\section*{Solution key: phonon energies from a deep inelastic neutron profile}

\textbf{Problem.} Neutrons transfer momentum $\hbar Q$ and energy $E$ to a silicon crystal; $E>0$ means energy gained by the crystal. At $Q=$ 100 \AA$^{-1}$ the resolution-corrected incoherent profile is fitted by a Gaussian $J(y)$ of standard deviation $\sigma$, plus a term $-A_3\,d^3J/dy^3$. The following data are made for this exercise and rounded as data are; their standard errors are independent.

\begin{itemize}
\item 10 K: $\sigma_1=$ 11.20 $\pm$ 0.05 \AA$^{-1}$ and $A_3=$ 64.4 $\pm$ 1.0 \AA$^{-3}$.
\item 300 K: $\sigma_2=$ 14.46 $\pm$ 0.05 \AA$^{-1}$.
\end{itemize}

The atomic mass is $M=$ 28.085 amu. The crystal is modelled as harmonic and isotropic, with an assumed density of states $g(\omega)$ consisting of two sharp lines of weight $1/2$ each. Find the line energies $\varepsilon_-<\varepsilon_+$ and their errors from the 10 K data, then test them against $\sigma_2$.

\subsection*{(a) Profile and leading correction (8 marks)}

Let $E_R=\hbar^2Q^2/2M$, $\int g\,d\omega=1$, and let $n$ be the Bose occupation. The harmonic intermediate function is
\begin{equation}
I(t)=\exp\left\{E_R\int\frac{g\,d\omega}{\hbar\omega}\left[(n+1)(e^{i\omega t}-1)+n(e^{-i\omega t}-1)\right]\right\},
\end{equation}
and $S(Q,E)=(2\pi\hbar)^{-1}\int e^{-iEt/\hbar}I(t)\,dt$. Expanding $\ln I$ in powers of $it/\hbar$ gives the cumulants of $E$:
\begin{equation}
\kappa_1=E_R,\qquad \kappa_2=2E_Rk_BT^*,\qquad \kappa_3=E_R\hbar^2\langle\omega^2\rangle,
\end{equation}
\begin{equation}
k_BT^*=\frac12\int\hbar\omega\,g\coth\frac{\hbar\omega}{2k_BT}\,d\omega,\qquad \langle\omega^2\rangle=\int\omega^2g\,d\omega .
\end{equation}
The Debye--Waller exponent is $2W=E_R\int g\coth(\hbar\omega/2k_BT)\,d\omega/\hbar\omega$. At fixed $T$ every cumulant is proportional to $2W$, so $\kappa_j/\kappa_2^{j/2}\propto(2W)^{1-j/2}$. For $2W\gg1$ the terms with $j\ge3$ vanish and a Gaussian remains. With
\begin{equation}
y=\frac{M(E-E_R)}{\hbar^2Q},\qquad S\to\frac{M}{\hbar^2Q}J(y),\qquad \sigma^2=\frac{Mk_BT^*}{\hbar^2},
\end{equation}
the width in $y$ does not depend on $Q$; this is $y$ scaling.

The third cumulant of $y$ is $k_3=(M/\hbar^2Q)^3\kappa_3$. To first order it multiplies the characteristic function $\langle e^{isy}\rangle$ by $1+(is)^3k_3/6$, which adds $-(k_3/6)J'''$ to $J$. Let $V$ be the potential energy as a function of one atom's position. Isotropy gives three equal curvatures $M\langle\omega^2\rangle$, so $\langle\nabla^2V\rangle=3M\langle\omega^2\rangle$ and
\begin{equation}
A_3=\frac{k_3}{6}=\frac{M^2\langle\omega^2\rangle}{12\hbar^2Q}=\frac{M\langle\nabla^2V\rangle}{36\hbar^2Q}.
\end{equation}

\subsection*{(b) Inversion (5 marks)}

Set $\coth=1$ at 10 K. The mean $m$ and mean square $\mu$ of the line energies are then
\begin{equation}
m=\frac{2\hbar^2\sigma_1^2}{M},\qquad \mu=\frac{12\hbar^4QA_3}{M^2},\qquad \varepsilon_\pm=m\pm d,\qquad d=\sqrt{\mu-m^2}.
\end{equation}
The data give $m=$ 37.3 meV, $\mu=$ 1712 meV$^2$ and $d=$ 17.8 meV. Hence $\varepsilon_-=$ 19.5 meV and $\varepsilon_+=$ 55.2 meV. At these energies $\coth$ exceeds 1 by less than one part in a million, which justifies the step. The mean Laplacian is $\langle\nabla^2V\rangle=$ 34.5 eV\,\AA$^{-2}$. The model has $2W=$ 25.8 at 10 K, so the expansion parameter $(2W)^{-1/2}$ is 0.197.

\subsection*{(c) Errors (4 marks)}

Differentiating $\varepsilon_\pm$ gives
\begin{equation}
\delta\varepsilon_\pm=\left(1\mp\frac md\right)\delta m\pm\frac{\delta\mu}{2d},\qquad \frac{\delta m}{m}=\frac{2\,\delta\sigma_1}{\sigma_1},\qquad \frac{\delta\mu}{\mu}=\frac{\delta A_3}{A_3}.
\end{equation}
The standard errors of $m$ and $\mu$ are $u_m=$ 0.333 meV and $u_\mu=$ 26.6 meV$^2$. Adding the two independent contributions in quadrature,
\begin{equation}
u^2(\varepsilon_\pm)=\left(1\mp\frac md\right)^2u_m^2+\frac{u_\mu^2}{4d^2}.
\end{equation}
\textbf{Answer:} $\varepsilon_-=$ 19.5 $\pm$ 1.3 meV and $\varepsilon_+=$ 55.2 $\pm$ 0.8 meV. The lower energy is less certain because $1+m/d>|1-m/d|$.

\subsection*{(d) Test at the higher temperature (3 marks)}

With $z_\pm=\varepsilon_\pm/2k_BT$ at 300 K,
\begin{equation}
k_BT^*=\frac14\left(\varepsilon_-\coth z_-+\varepsilon_+\coth z_+\right),
\end{equation}
which is 31.0 meV and predicts $\sigma_2=$ 14.44 \AA$^{-1}$. The errors of $\varepsilon_\pm$ are correlated, so they are traced back to $m$ and $\mu$. With $f_\pm=\coth z_\pm-z_\pm/\sinh^2z_\pm$,
\begin{equation}
\delta(k_BT^*)=\frac14\left[f_-\left(1+\frac md\right)+f_+\left(1-\frac md\right)\right]\delta m+\frac{f_+-f_-}{8d}\,\delta\mu .
\end{equation}
Since $\delta\sigma_2=M\,\delta(k_BT^*)/(2\hbar^2\sigma_2)$, the prediction has standard error 0.016 \AA$^{-1}$. It differs from the datum by 0.021 \AA$^{-1}$, less than the combined standard error of 0.053 \AA$^{-1}$. The two-line model therefore agrees with all three data.

Would a single line at the mean energy $m$ predict the width at 300 K equally well? The plot shows $\sigma$ against temperature for the two lines and for the single line, with the line energies held at their values from the 10 K data. Both curves start at the measured $\sigma_1$, which fixes $m$, but at 300 K the single line falls 0.22 \AA$^{-1}$ below the datum, while the two-line curve passes close to it.

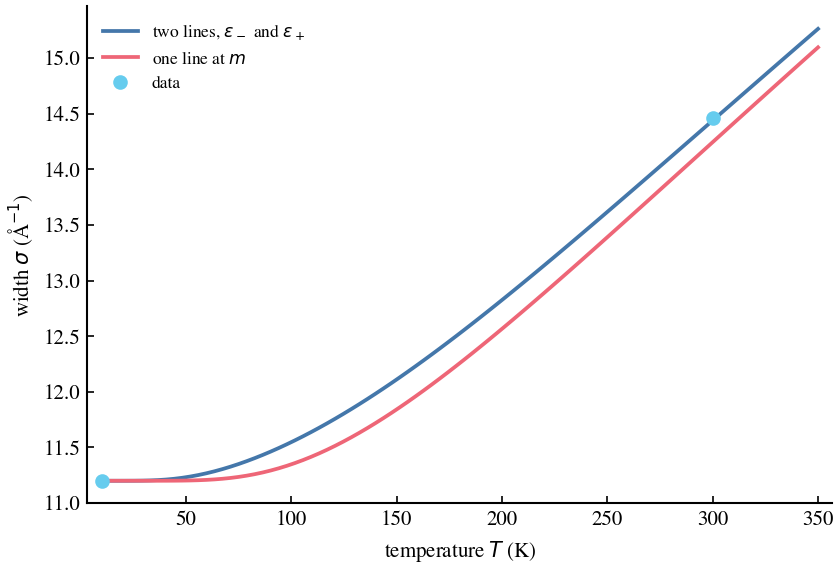

